# Euler buckling load and end conditions

**Claim.** A straight uniform rod of length $L$ and bending stiffness $EI$, compressed along its axis, loses stability at

$$P_{cr}=\frac{\pi^2EI}{(KL)^2},$$

where $K$ depends on the end conditions alone. A stress-free imperfection shaped as the first buckling mode is amplified by $1/(1-P/P_{cr})$ for $P<P_{cr}$.

## 1. Premises and conventions

- $E$ is Young's modulus, $I$ the second moment of area of the cross-section about the bending axis, and $B=EI$. $B$ is constant along the rod.
- The rod is linearly elastic and inextensible, and its shear deformation is set to zero. It bends in one plane.
- $x\in[0,L]$ is the arc length along the rod and $w(x)$ the deflection from the straight line. Primes mean $d/dx$.
- Slopes are small, $|w'|\ll1$. The energy is kept to second order in $w$.
- The end $x=0$ is held in place. At $x=L$ a compressive force $P>0$ acts, constant in magnitude and direction, along the undeflected axis. This end may move along the axis.
- *Clamped* end: $w=0$ and $w'=0$. *Pinned* end: $w=0$, rotation free. *Free* end: deflection and rotation both free.

Four cases are treated: clamped–free, pinned–pinned, clamped–pinned, clamped–clamped. The first-named end is at $x=0$.

## 2. Energy

Let $\theta$ be the angle between the rod and the axis. Since $x$ is arc length, $w'=\sin\theta$. The curvature is

$$\theta'=\frac{w''}{\sqrt{1-w'^2}},$$

so $\theta'^2=w''^2$ to second order, and the bending energy is $\tfrac12\int_0^L B\,w''^2dx$.

The distance between the ends, measured along the axis, is $\int_0^L\cos\theta\,dx$. The ends therefore approach each other by

$$\Delta=\int_0^L\left(1-\sqrt{1-w'^2}\right)dx=\frac12\int_0^L w'^2\,dx$$

to second order. The load does the work $P\Delta$. The total potential energy, relative to the straight rod, is

$$V[w]=\frac12\int_0^L\left(B\,w''^2-P\,w'^2\right)dx. \tag{1}$$

## 3. Equilibrium equation and natural end conditions

Replace $w$ by $w+\epsilon\eta$, where $\eta$ obeys the same prescribed end conditions as $w$. Equilibrium requires the term linear in $\epsilon$ to vanish:

$$\int_0^L\left(B\,w''\eta''-P\,w'\eta'\right)dx=0\quad\text{for all admissible }\eta. \tag{2}$$

Integrate the first term by parts twice and the second once:

$$\Big[B\,w''\eta'-(B\,w'''+P\,w')\,\eta\Big]_0^L+\int_0^L\left(B\,w''''+P\,w''\right)\eta\,dx=0.$$

Choosing $\eta$ that vanishes near the ends gives

$$B\,w''''+P\,w''=0. \tag{3}$$

The boundary terms must then vanish separately:

- where rotation is free, $\eta'$ is arbitrary, so $w''=0$ (no moment);
- where deflection is free, $\eta$ is arbitrary, so $B\,w'''+P\,w'=0$ (no force normal to the undeflected axis).

The second condition contains $P\,w'$ because the load keeps its direction while the rod end tilts.

## 4. General solution

Set $k^2=P/B$ and $z=kL$. Inserting $e^{rx}$ into (3) gives $r^2(r^2+k^2)=0$, with roots $0,0,\pm ik$. Hence

$$w=C_1\cos kx+C_2\sin kx+C_3x+C_4. \tag{4}$$

Two consequences are used below:

$$w''=-k^2(C_1\cos kx+C_2\sin kx),\qquad w'''+k^2w'=k^2C_3.$$

A free end thus requires $C_3=0$. A nonzero $w$ exists for special values of $z$; the smallest positive one is called $z_1$.

## 5. The four cases

**Clamped–free.** The free end gives $C_3=0$. From $w'(0)=0$ follows $C_2=0$, and from $w(0)=0$ follows $C_4=-C_1$. The remaining condition $w''(L)=0$ reads $C_1\cos z=0$. With $C_1\neq0$, $\cos z=0$, so

$$z_1=\frac{\pi}{2},\qquad \varphi=1-\cos\frac{\pi x}{2L}.$$

**Pinned–pinned.** From $w''(0)=0$ follows $C_1=0$, then $w(0)=0$ gives $C_4=0$. From $w''(L)=0$ follows $C_2\sin z=0$, and then $w(L)=0$ gives $C_3=0$. With $C_2\neq0$, $\sin z=0$, so

$$z_1=\pi,\qquad \varphi=\sin\frac{\pi x}{L}.$$

**Clamped–pinned.** The clamp gives $C_4=-C_1$ and $C_3=-kC_2$. At $x=L$ the condition $w''=0$ reads

$$C_1\cos z+C_2\sin z=0.$$

Subtracting this from $w(L)=0$ leaves $C_3L+C_4=0$, that is $C_1=-zC_2$. If $C_2=0$, all constants vanish. Hence $C_2\neq0$ and

$$f(z)=\sin z-z\cos z=0. \tag{5}$$

At a root $\cos z\neq0$, since otherwise $\sin z$ would vanish too. Equation (5) is therefore the same as $\tan z=z$.

To locate the smallest positive root, use $f(0)=0$ and $f'(z)=z\sin z$. The function rises on $(0,\pi)$, so it has no root in $(0,\pi]$. It falls on $(\pi,2\pi)$, with $f(\pi)=\pi$ and $f(3\pi/2)=-1$. There is one root between $\pi$ and $3\pi/2$, and it is the smallest:

$z_1=\zeta$, with $\zeta=$ 4.4934.

The mode, with $k=\zeta/L$, is

$$\varphi=\sin kx-kx+\zeta(1-\cos kx).$$

**Clamped–clamped.** The clamp at $x=0$ again gives $C_4=-C_1$ and $C_3=-kC_2$. The conditions $w(L)=0$ and $w'(L)=0$ become

$$\begin{aligned}C_1(\cos z-1)+C_2(\sin z-z)&=0,\\-C_1\sin z+C_2(\cos z-1)&=0.\end{aligned}$$

A nonzero solution requires a vanishing determinant:

$$(\cos z-1)^2+\sin z\,(\sin z-z)=2-2\cos z-z\sin z=0.$$

With half-angle formulas this factorises:

$$4\sin\frac z2\left[\sin\frac z2-\frac z2\cos\frac z2\right]=0.$$

The first factor vanishes first at $z=2\pi$. The bracket is $f(z/2)$ and vanishes first at $z=2\zeta$, which exceeds $2\pi$ because $\zeta>\pi$. Hence $z_1=2\pi$. The first of the two linear equations then gives $C_2=0$, and

$$\varphi=1-\cos\frac{2\pi x}{L}.$$

## 6. Buckling load

In each case the smallest load with a bent equilibrium is $P=Bz_1^2/L^2$. Defining $K=\pi/z_1$,

$$\boxed{P_{cr}=\frac{\pi^2EI}{(KL)^2}} \tag{6}$$

| Ends | $z_1$ | $K$ | $P_{cr}L^2/(EI)$ |
|---|---|---|---|
| clamped–free | $\pi/2$ | 2 | 2.47 |
| pinned–pinned | $\pi$ | 1 | 9.87 |
| clamped–pinned | $\zeta$ | 0.699 | 20.2 |
| clamped–clamped | $2\pi$ | 1/2 | 39.5 |

## 7. Why the smallest eigenvalue is the stability limit

A bent equilibrium at $P_{cr}$ does not yet show that the straight rod is stable below it. Consider the quotient

$$Q[w]=\frac{\int_0^L B\,w''^2dx}{\int_0^L w'^2dx}$$

over all admissible $w\neq0$. Its denominator is positive: $w'=0$ everywhere would make $w$ constant, and $w(0)=0$ would make it zero.

1. $Q$ attains its minimum on the admissible functions with square-integrable $w''$. This is the standard direct method: fix $\int w'^2dx=1$; a minimising sequence has bounded $\int w''^2dx$, so a subsequence of the $w'$ converges in the mean square, and $\int w''^2dx$ is weakly lower semicontinuous.
2. At the minimum the first variation of $Q$ vanishes. This is equation (2) with $P=Q_{min}$, so $Q_{min}$ is an eigenvalue.
3. $Q_{min}$ is positive. If it were zero, $w''$ would vanish and $w$ would be linear; each of the four sets of supports then forces $w=0$.
4. Putting $\eta=w$ in (2) shows that every eigenvalue is the value of $Q$ for its own mode. None lies below $Q_{min}$.

Thus $Q_{min}=P_{cr}$, or $\int w'^2dx\le\frac{1}{P_{cr}}\int B\,w''^2dx$. Inserted in (1), for $P>0$:

$$V[w]\ge\frac12\left(1-\frac{P}{P_{cr}}\right)\int_0^L B\,w''^2\,dx. \tag{7}$$

For $P<P_{cr}$ every admissible deflection raises the energy, and the straight rod is stable. For $P>P_{cr}$ the first mode gives

$$V[\varphi]=\frac12(P_{cr}-P)\int_0^L\varphi'^2dx<0,$$

and the straight rod is unstable.

## 8. Meaning of the length $KL$

Combining (4) with its second derivative gives

$$B\,w''=P\,(C_3x+C_4-w).$$

The bending moment equals $P$ times the distance from the rod to the straight line $C_3x+C_4$. Measured from this line, the rod is a sinusoid of wavenumber $k$. Its inflection points, where $w''=0$, lie on the line with spacing $\pi/k$. At the buckling load this spacing is $\pi L/z_1=KL$.

- Clamped–free: $w''\propto\cos(\pi x/2L)$ vanishes at $x=L$ and, on the continued curve, at $x=-L$. The spacing is $2L$.
- Pinned–pinned: the inflection points are the two ends.
- Clamped–pinned: one is the pinned end, the other lies at $x/L=$ 0.301.
- Clamped–clamped: they lie at $L/4$ and $3L/4$.

Each rod thus buckles at the load of a pinned rod whose length is the spacing of its inflection points.

## 9. Imperfect rod

Let the unloaded, stress-free rod have the shape $w_0(x)=a\,\varphi(x)$, where $\varphi$ is the first mode for the given ends. Let $w$ be the *total* deflection from the straight line under load. Bending energy now comes from the change of curvature, and the work from the change of end distance:

$$V=\frac12\int_0^L\left[B(w''-w_0'')^2-P(w'^2-w_0'^2)\right]dx.$$

Equilibrium requires, for all admissible $\eta$,

$$\int_0^L\left[B(w''-w_0'')\eta''-P\,w'\eta'\right]dx=0. \tag{8}$$

Try $w=A\varphi$. The mode obeys (2) at $P=P_{cr}$, so $\int B\varphi''\eta''dx=P_{cr}\int\varphi'\eta'dx$. Equation (8) becomes

$$\left[(A-a)P_{cr}-AP\right]\int_0^L\varphi'\eta'\,dx=0.$$

The bracket must vanish, since $\eta=\varphi$ makes the integral positive:

$$\boxed{A=\frac{a}{1-P/P_{cr}}} \tag{9}$$

For $P<P_{cr}$ this is the one solution. The difference $u$ of two solutions would obey (2); setting $\eta=u$ gives $V[u]=0$ in (1), and (7) then forces $u''=0$, hence $u=0$ by the supports.

The part added by the load is $d=A-a$. From (9), $d=(d+a)P/P_{cr}$, or

$$\frac dP=\frac{d}{P_{cr}}+\frac{a}{P_{cr}}. \tag{10}$$

A plot of $d/P$ against $d$ is a straight line of slope $1/P_{cr}$, which yields the buckling load from readings taken below it.

If $w_0$ is a finite sum of modes $a_n\varphi_n$ with eigenvalues $P_n$, equation (8) is linear and the same step applies term by term: $A_n=a_n/(1-P/P_n)$. As $P$ rises towards $P_{cr}$, the first-mode amplitude grows without bound within this linear theory, while amplitudes with $P_n>P_{cr}$ stay finite. The small-slope premise ends the use of (9) before $A$ diverges.

## 10. Illustration: nanotube tip pushed on a wafer

A carbon nanotube serves as the tip of an atomic force microscope and is pushed at right angles onto the flat surface of a wafer. The holder clamps the upper end. Feedback holds the normal force at $P=$ 10 nN. The contact transmits no moment, and adhesion is set to zero.

The tube is modelled as a homogeneous hollow cylinder with assumed values: $E=$ 1000 GPa, outer diameter $D_o=$ 12 nm, inner diameter $D_i=$ 4 nm, free length $L=$ 400 nm. The results belong to this model.

**Stiffness.** In polar coordinates the second moment of area is

$$I=\int_0^{2\pi}\!\!\int_{D_i/2}^{D_o/2}r^3\sin^2\!\theta\;dr\,d\theta=\frac{\pi}{64}\left(D_o^4-D_i^4\right),$$

which gives $I=$ 1010 nm⁴ and $EI=$ 1.01 × 10⁻²¹ N m².

**End conditions.** The holder is the clamped end. Moving the holder instead of the contact changes nothing, since the work depends on the approach of the two ends. Two contacts are compared:

- *sliding*: without friction the surface exerts no lateral force, so the lower end is free, $K=2$;
- *sticking*: the contact point stays on the clamp axis and the tube may tilt about it, so the lower end is pinned, $K=\pi/\zeta$.

The longest stable tube at the given force follows from (6) as $L_{max}=z_1\sqrt{EI/P}$.

| Contact | $P_{cr}$ (nN) | $P/P_{cr}$ | $1/(1-P/P_{cr})$ | $L_{max}$ (nm) |
|---|---|---|---|---|
| sliding | 15.5 | 0.645 | 2.82 | 498 |
| sticking | 127 | 0.0788 | 1.09 | 1420 |

Each amplification refers to an imperfection shaped as the first mode of its own row.

The plot below shows the buckling load of the model tube against its free length for both contacts, with $E=$ 1000 GPa, $D_o=$ 12 nm and $D_i=$ 4 nm held fixed. Each curve falls with length and meets the given force of 10 nN at its $L_{max}$, 498 nm for sliding and 1420 nm for sticking. Between these two lengths the straight tube is stable at this force only while the contact sticks.

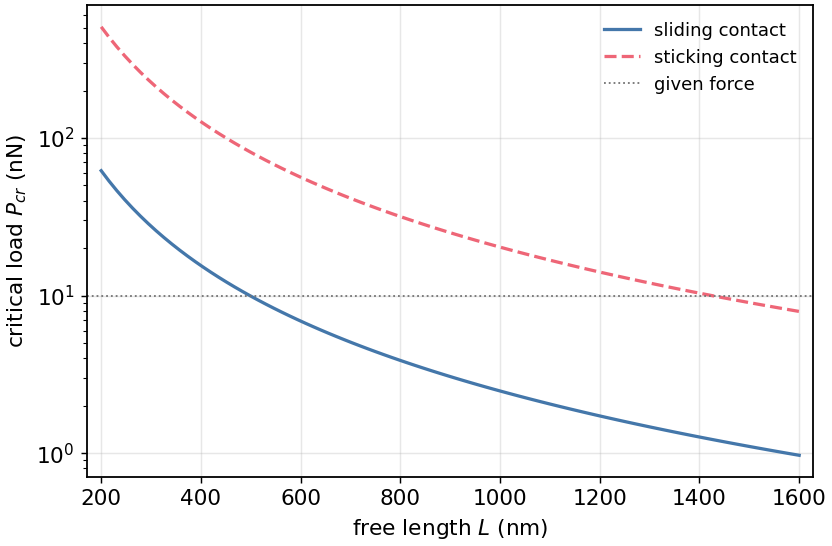

**Tip offset.** Let the sliding tube have an assumed first-mode imperfection with end offset $a=$ 2 nm. Under load the end stands $A=$ 5.63 nm off the clamp axis. The largest slope, at the contact, is $\pi A/(2L)=$ 0.0221, in keeping with the small-slope premise.

**Conclusion.** At the given force the straight tube is stable with either contact. Sticking raises the buckling load by the factor $(2\zeta/\pi)^2=$ 8.18. At a force between the two critical loads the straight tube is stable while the contact sticks and buckles once it slides freely.